# Entrance radius and angle of a laminar beam from its waist

## Problem

A scattering-contrast projection column runs at 100 kV, with an operating current of 30 µA. Behind a lens the beam enters a field-free drift at $z=0$ with edge radius $r_0$ and edge slope $r'(0)=-a$, $a>0$. Both are unknown. The lens and aperture settings keep them fixed while the current $I$ is varied.

The readings below were made for this exercise and rounded as data are.

| $I$ (µA) | waist radius $r_w$ (µm) |
|---|---|
| 20 | 5.5 |
| 25 | 8.7 |
| 30 | 12.2 |
| 35 | 15.3 |
| 40 | 17.9 |

Standard errors, all independent of each other:

- each radius: 2 %, rounding included;
- common scale of the current meter: $\eta_I=$ 2 %;
- voltage: $\eta_V=$ 0.1 %.

The ratios between the currents are taken as free of error.

A separate reading, also made for the exercise, puts the waist at $z_w=$ 0.38 m with standard error 0.01 m at the operating current.

**Find** $r_0$ and $a$ with their standard errors. Then test them against $z_w$, which the fit does not use.

## Model

Conventions: SI units; $e>0$; $m$ is the electron rest mass; $I>0$ is the magnitude of the current; primes are derivatives with respect to $z$.

Premises:

- steady, round beam of uniform density, with smoothed charge;
- laminar flow without thermal spread, entrance slopes proportional to radius;
- paraxial rays, with one constant axial speed $v$ for all electrons;
- axisymmetric surroundings, and a radius that varies slowly along $z$.

Gauss's law gives an outward electric force $eI/(2\pi\varepsilon_0 v r)$ at the edge. The beam's magnetic field reduces it by the factor $1-v^2/c^2=1/\gamma^2$. With transverse inertia $\gamma m$ and $d/dt=v\,d/dz$,

$$\gamma m v^2 r''=\frac{eI}{2\pi\varepsilon_0 v\gamma^2 r}
\quad\Rightarrow\quad
r''=\frac{K}{r},\qquad K=\frac{eI}{2\pi\varepsilon_0 m v^3\gamma^3}.$$

Inside the beam the force is proportional to radius, so all rays scale together and the density stays uniform.

Multiply by $r'$ and integrate from the entrance:

$$\frac{r'^2-a^2}{2}=K\ln\frac{r}{r_0}.$$

Since $r'^2\ge 0$, the radius cannot fall below

$$r_w=r_0\exp\left(-\frac{1}{K}\,\frac{a^2}{2}\right).$$

There $r'=0$ and $r''>0$: this is the waist.

## Straight-line form

Write $K=\kappa I$. With $\gamma=1+eV/(mc^2)$ and $v\gamma=c\sqrt{\gamma^2-1}$,

$$\kappa=\frac{e}{2\pi\varepsilon_0 mc^3(\gamma^2-1)^{3/2}}.$$

Here $\gamma=$ 1.196 and $\kappa=$ 4.17 × 10⁻⁴ A$^{-1}$, so $K=$ 1.25 × 10⁻⁸ at the operating current.

Set $x=1/I$, $y=\ln r_w$, $b=\ln r_0$, with both radii expressed in µm. Then

$$y=b-s\,x,\qquad s=\frac{a^2}{2\kappa}.$$

The intercept gives $r_0$, the slope gives $a$.

## Fit

To first order, a relative radius error $\epsilon$ is an absolute error $\epsilon$ in $y$. It is the same for all points, so least squares has equal weights. With means $\bar x,\bar y$ over the $n$ points of the table and $S_{xx}=\sum(x_i-\bar x)^2$,

$$s=-\frac{\sum(x_i-\bar x)(y_i-\bar y)}{S_{xx}},\qquad b=\bar y+s\bar x.$$

Results:

- $s=$ 47.6 µA
- $r_0=e^{b}$ µm $=$ 59.2 µm
- $a=\sqrt{2\kappa s}=$ 0.199 mrad

The sum of squared residuals divided by $\epsilon^2$ is 0.84, below the number of degrees of freedom, $n-2$.

The plot below shows $y=\ln r_w$ against $x=1/I$ for the five readings, with the fitted line extended to $x=0$. The readings lie close to the line, which reaches the intercept $b=$ 4.08 only after an extrapolation well beyond the measured range.

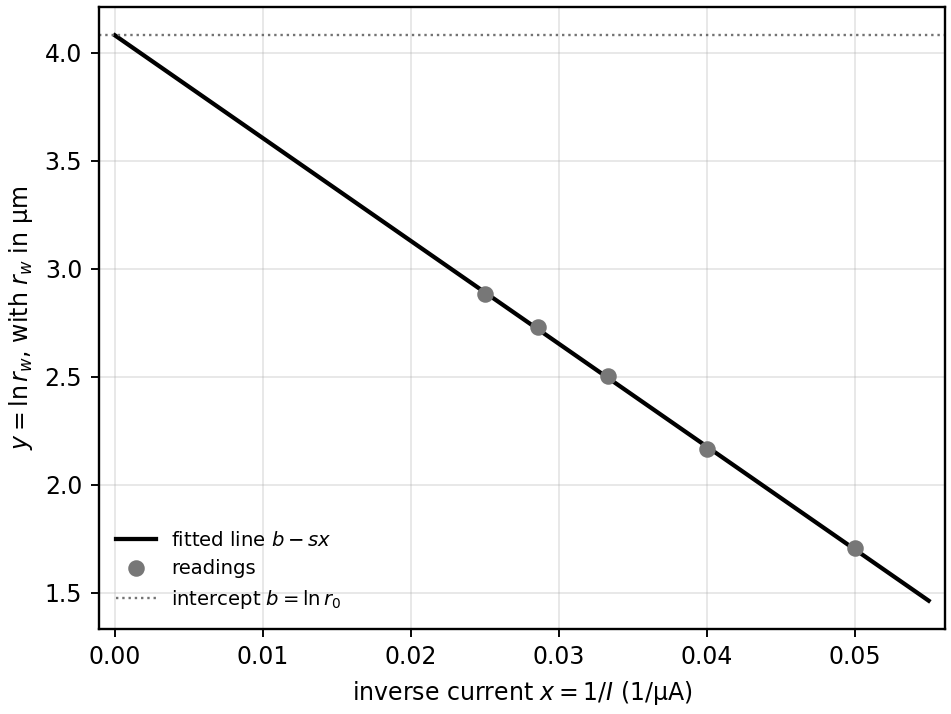

## Errors

**Radius readings.** The errors of $\bar y$ and $s$ are uncorrelated, hence

$$\sigma_s^2=\frac{\epsilon^2}{S_{xx}},\qquad
\sigma_b^2=\epsilon^2\left(\frac1n+\frac{\bar x^2}{S_{xx}}\right),\qquad
\operatorname{cov}(b,s)=\bar x\,\sigma_s^2.$$

To first order $\sigma_{r_0}/r_0=\sigma_b$, and the readings contribute half of $\sigma_s/s$ to the relative error of $a$. The values are 3.7 % and 1.1 %. The correlation coefficient of $b$ and $s$ is 0.97: a larger fitted radius goes with a larger fitted angle.

**Calibration.** If all currents are multiplied by $1+\eta$, the fitted $s$ is multiplied by $1+\eta$ too. The ratio $s/I$ and the intercept $b$ do not change. The voltage enters through $\kappa$ alone:

$$\frac{d\ln\kappa}{d\ln V}=-\frac{3\gamma}{\gamma^2-1}(\gamma-1)=-\frac{3\gamma}{\gamma+1}.$$

Both errors therefore act through the scale of $K=\kappa I$, whose relative error is

$$\eta_K=\sqrt{\eta_I^2+\left(\frac{3\gamma}{\gamma+1}\right)^2\eta_V^2}.$$

Its value is 2.0 %. Since $a=\sqrt{2\kappa I\,(s/I)}$ with $s/I$ fixed, $a$ inherits $\eta_K/2$, while $r_0$ inherits nothing:

$$\frac{\sigma_a}{a}=\sqrt{\left(\frac{1}{2}\,\frac{\sigma_s}{s}\right)^2+\left(\frac{\eta_K}{2}\right)^2}.$$

## Test with the waist position

Substitute $r=r_we^{u^2}$, with $u\ge0$. On the converging side $r'=-\sqrt{2\kappa I}\,u$, so

$$dz=\frac{dr}{r'}=-\sqrt{\frac{2}{\kappa I}}\,r_w e^{u^2}du.$$

The entrance lies at $u=U=a/\sqrt{2\kappa I}=\sqrt{s/I}$, the waist at $u=0$. Hence

$$z_w=r_0\sqrt{\frac{2}{\kappa I}}\,D(U),\qquad D(U)=e^{-U^2}\int_0^U e^{t^2}dt.$$

At the operating current $U=$ 1.26 and $D=$ 0.493, which predicts $z_w=$ 0.370 m.

For its error use $D'=1-2UD$ and $U\propto\sqrt s$:

$$g=\frac{\partial\ln z_w}{\partial s}=\frac{1}{s}\left(\frac{U}{2D}-U^2\right),$$

$$\left(\frac{\sigma_z}{z_w}\right)^2=\sigma_b^2+2\operatorname{cov}(b,s)\,g+g^2\sigma_s^2+\frac{\eta_K^2}{4}.$$

The last term comes from $z_w\propto K^{-1/2}$ at fixed $r_0$ and $U$. Here $g<0$, so the positive covariance lowers the error: $\sigma_z=$ 0.012 m, against 0.014 m if the covariance were dropped.

Prediction and reading differ by 0.010 m. Their combined standard error is 0.016 m, which is larger. The waist position is consistent with the fit.

## Answer

- $r_0=$ 59.2 ± 2.2 µm
- $a=$ 0.199 ± 0.003 mrad
- fitted waist radius at 30 µA: $r_0e^{-s/I}=$ 12.1 µm